# Margin comments on the Mach-wedge undercut

**Beside the premises.** An organic film etches in an O₂ plasma under a thin, unetched mask with one straight edge. Let $z$ be the depth below the mask's underside and $x$ the horizontal distance from the edge, counted positive under the mask. Every exposed film surface recedes along its normal at the constant rate $r$. Vertical ions add a constant rate $v>0$ on the open floor alone, which therefore descends at $V=r+v$. The film is thicker than the final floor depth.

**Beside "the wall follows from the floor".** The floor uncovers the point at depth $y$ below the edge at time $y/V$. From there isotropic etching spreads under the mask at rate $r$. Floor points farther out at the same depth start at the same time but lie farther away, so they arrive later. The etch thus reaches $(x,z)$ at

$$T(x,z)=\min_{y\ge 0}\left[\frac{y}{V}+\frac{\sqrt{x^2+(z-y)^2}}{r}\right].$$

The bracket is convex in $y$, so a stationary point is its minimum. Setting the derivative to zero gives

$$\frac{z-y}{\sqrt{x^2+(z-y)^2}}=\frac{r}{V}\equiv\sin b,\qquad y=z-x\tan b.$$

**Beside "arc joined to wedge".** If $z\ge x\tan b$, this $y$ is allowed, and substitution gives $T=z/V+x\cos b/r$. Setting $T=t$ and multiplying by $r$ gives the straight wall

$$x\cos b+z\sin b=rt.$$

It makes the angle $b$ with the vertical and meets the floor at $x=0$, $z=H=Vt$. If $z<x\tan b$, the minimum sits at $y=0$, and the wall is the arc $x^2+z^2=(rt)^2$. The two pieces meet at $(rt\cos b,\ rt\sin b)$ with a common tangent. Along both, $x$ falls as $z$ grows, so the greatest undercut is $u=rt$, at the mask.

**Beside the inverse problem.** The following cross-section readings are made for the exercise, with widths rounded to the nearest nanometre. Find $r$ and $v$.

| Reading | Depth $z_i$ (nm) | Undercut $w_i$ (nm) |
|---|---:|---:|
| 1 | 100 | 113 |
| 2 | 500 | 23 |

The etch time is $t=$ 240 s. The standard uncertainties are $\sigma_w=$ 1 nm for each width, rounding included, and $\sigma_t=$ 2 s for the time. The three errors are independent; the depths are taken as exact.

**Beside "use the straight wall".** Which piece holds the readings has to be settled first.

- If reading 2 were on the arc, reading 1, being higher, would be there too. Both would then be equally far from the edge, but their distances are 151 nm and 501 nm.
- If reading 1 alone were on the arc, then $u^2=w_1^2+z_1^2$ and $\sin b\ge z_1/u$. Reading 2 on the wedge would require $u=w_2\cos b+z_2\sin b\ge z_1z_2/u$, hence $u^2\ge z_1z_2$. The data give $u^2=$ 22769 nm² against $z_1z_2=$ 50000 nm², a contradiction.

Both readings therefore lie on the wedge.

**Beside "read off the rates".** Put $\Delta=z_2-z_1$, $q=w_1-w_2$ and $S=\sqrt{\Delta^2+q^2}$. Then $\tan b=q/\Delta$, and the line through the readings gives

$$H=\frac{w_1z_2-w_2z_1}{q},\qquad u=H\sin b=\frac{w_1z_2-w_2z_1}{S}.$$

Thus $u$ is the perpendicular distance from the mask edge to the extended wall. The rates are

$$r=\frac{u}{t},\qquad v=\frac{H-u}{t}.$$

The data yield $b=$ 12.7°, $H=$ 602 nm and $u=$ 132 nm. The join lies at depth $u\sin b=$ 29.0 nm, above both readings, as required.

Reading off $u$ and $b$ from the line through the two readings fixes the whole wall, which is plotted here as undercut against depth at $t=$ 240 s, with $u=$ 132 nm and $b=$ 12.7°. The straight part passes through both readings by construction, and the arc fills only the short stretch between the mask and the marked join.

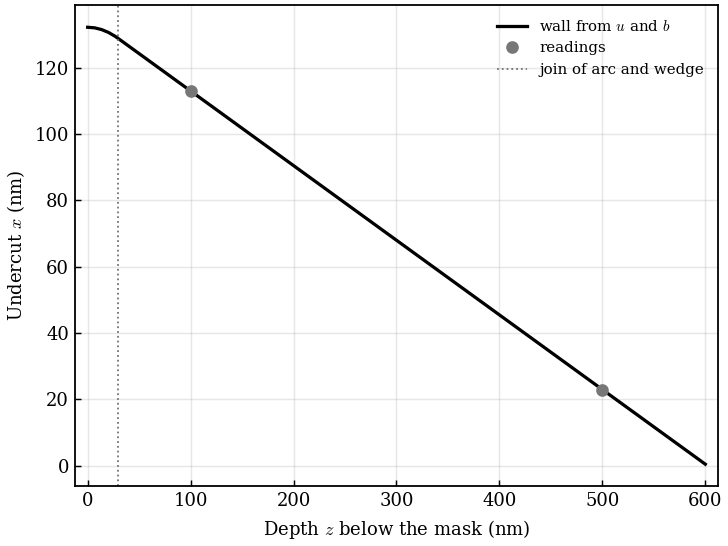

**Beside "errors carry through".** To first order, the width derivatives are

$$\frac{\partial u}{\partial w_1}=\frac{\Delta(z_2\Delta-w_2q)}{S^3},\qquad
\frac{\partial u}{\partial w_2}=\frac{\Delta(w_1q-z_1\Delta)}{S^3},$$

$$\frac{\partial H}{\partial w_1}=-\frac{w_2\Delta}{q^2},\qquad
\frac{\partial H}{\partial w_2}=\frac{w_1\Delta}{q^2}.$$

Since $\partial r/\partial t=-r/t$ and $\partial v/\partial t=-v/t$,

$$\sigma_r^2=\frac{1}{t^2}\left[\sigma_w^2\sum_{i=1}^{2}\left(\frac{\partial u}{\partial w_i}\right)^2+r^2\sigma_t^2\right],$$

$$\sigma_v^2=\frac{1}{t^2}\left[\sigma_w^2\sum_{i=1}^{2}\left(\frac{\partial H}{\partial w_i}-\frac{\partial u}{\partial w_i}\right)^2+v^2\sigma_t^2\right].$$

The inferred parameters are

- $r=$ 0.551 ± 0.0067 nm/s,
- $v=$ 1.96 ± 0.031 nm/s.

Of the two width errors, the upper one contributes more to $\sigma_r$ and the lower one more to $\sigma_v$.

**Beside "the ratio needs no clock".** The time cancels from $v/r=1/\sin b-1$. With $\sigma_b=\sqrt2\,\sigma_w\cos^2 b/\Delta$,

$$\sigma_{v/r}=\frac{\cos b}{\sin^2 b}\,\sigma_b=\frac{\sqrt2\,\sigma_w\cos^3 b}{\Delta\sin^2 b}.$$

Hence $v/r=$ 3.56 ± 0.068. A timing error rescales both rates by the same factor and leaves this ratio unchanged.